# Force constants of a Bi model from one phonon wavevector

**Model.** Planes of Bi atoms (mass $M$ = 208.98 amu) alternate along $z$. Their spacings are assumed: $d_1$ = 0.16 nm within the primitive cell and $d_2$ = 0.24 nm between cells, so the period is $c=d_1+d_2$. Inversion about the midpoint of $d_1$ exchanges atoms 1 and 2. For longitudinal motion, harmonic springs act per atom: $K_1$ across $d_1$, $K_2$ across $d_2$, and $K_3$ between like planes a distance $c$ apart.

**Problem.** At $q=\pi/(2c)$ the following data, made for this exercise, are given:

| datum | value | standard error |
|---|---|---|
| upper frequency $\omega_+/2\pi$ (THz) | 2.75 | 0.01 |
| lower frequency $\omega_-/2\pi$ (THz) | 1.16 | 0.01 |
| $\theta=\arg(e_1/e_2)$, lower mode (degrees) | 15 | 1 |

The errors are independent. Find $K_1,K_2,K_3$ and their errors.

## Symmetry

Convention: displacements are $M^{-1/2}e_k\,e^{i(qz-\omega t)}$, with $z$ the atom's own equilibrium position, and
$$D(k,k';q)=\frac1M\sum_{l'}\Phi(0k,l'k')\,e^{iq(z_{l'k'}-z_{0k})}.$$

Inversion reverses separations and leaves $\Phi$ unchanged, since both displacements change sign. As $\Phi$ is real,
$$D(\bar k,\bar k';q)=D(k,k';-q)=D(k,k';q)^*,$$
or $PD^*P=D$, where $P$ exchanges the atoms. Take the fixed unitary matrix
$$U=\frac1{\sqrt2}\begin{pmatrix}1&1\\-i&i\end{pmatrix},\qquad U^*=UP.$$
Then $\tilde D=UDU^\dagger$ obeys $\tilde D^*=UPD^*PU^\dagger=\tilde D$. Being Hermitian too, it is real symmetric. A nondegenerate mode has a real $\tilde e$ up to a phase, and $e=U^\dagger\tilde e$ gives $e_2=e_1^*$. The amplitudes are therefore equal, and the relative phase carries the information.

## Inversion of the data

Let $\phi_1=qd_1$, $\phi_2=qd_2$, $\phi=\phi_1+\phi_2$. The springs give
$$D=\begin{pmatrix}a&-be^{i\theta}\\-be^{-i\theta}&a\end{pmatrix},\quad b>0,$$
$$Ma=K_1+K_2+2K_3(1-\cos\phi),\qquad Mbe^{i\theta}=K_1e^{i\phi_1}+K_2e^{-i\phi_2}.$$

The lower mode is $(e^{i\theta/2},e^{-i\theta/2})/\sqrt2$, and $\omega_\pm^2=a\pm b$. Hence
$$a=\tfrac12(\omega_+^2+\omega_-^2),\qquad b=\tfrac12(\omega_+^2-\omega_-^2).$$

With $\alpha=\theta+\phi_2$ and $\beta=\phi_1-\theta$, multiplying the complex equation by $e^{i\phi_2}$ or $e^{-i\phi_1}$ and taking imaginary parts gives
$$K_1=Mb\frac{\sin\alpha}{\sin\phi},\quad K_2=Mb\frac{\sin\beta}{\sin\phi},\quad K_3=\frac{Ma-K_1-K_2}{2(1-\cos\phi)}.$$
The solution is unique because $\sin\phi\ne0$.

## Errors

Let $s=(\sin\alpha+\sin\beta)/\sin\phi$ and $t=(\cos\alpha-\cos\beta)/\sin\phi$. To first order,
$$dK_1=\frac{M}{\sin\phi}\left[\sin\alpha\,(\omega_+d\omega_+-\omega_-d\omega_-)+b\cos\alpha\,d\theta\right],$$
$$dK_2=\frac{M}{\sin\phi}\left[\sin\beta\,(\omega_+d\omega_+-\omega_-d\omega_-)-b\cos\beta\,d\theta\right],$$
$$dK_3=\frac{M\left[(1-s)\omega_+d\omega_++(1+s)\omega_-d\omega_--bt\,d\theta\right]}{2(1-\cos\phi)}.$$

Insert the standard errors, with $d\theta$ in radians, and add the three terms of each line in quadrature.

## Result

| constant | value (N/m) | standard error (N/m) |
|---|---|---|
| $K_1$ | 39.8 | 0.5 |
| $K_2$ | 15.3 | 0.7 |
| $K_3$ | 3.0 | 0.3 |

The phase error supplies more than half the variance of $K_2$ and of $K_3$; for $K_1$ the frequency errors supply more than half.

The plot below shows the three constants against the phase $\theta$, with the frequencies held at 2.75 and 1.16 THz and the spacings at 0.16 and 0.24 nm. The same two frequencies thus allow very different sets of springs, and the phase selects one of them. At the given $\theta$, $K_2$ changes more steeply than $K_1$, and it falls to zero at $\theta=\phi_1$, the right edge.

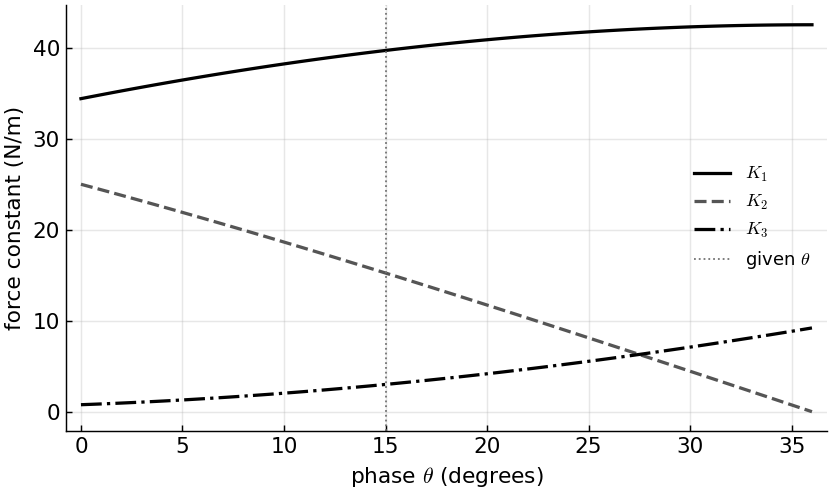

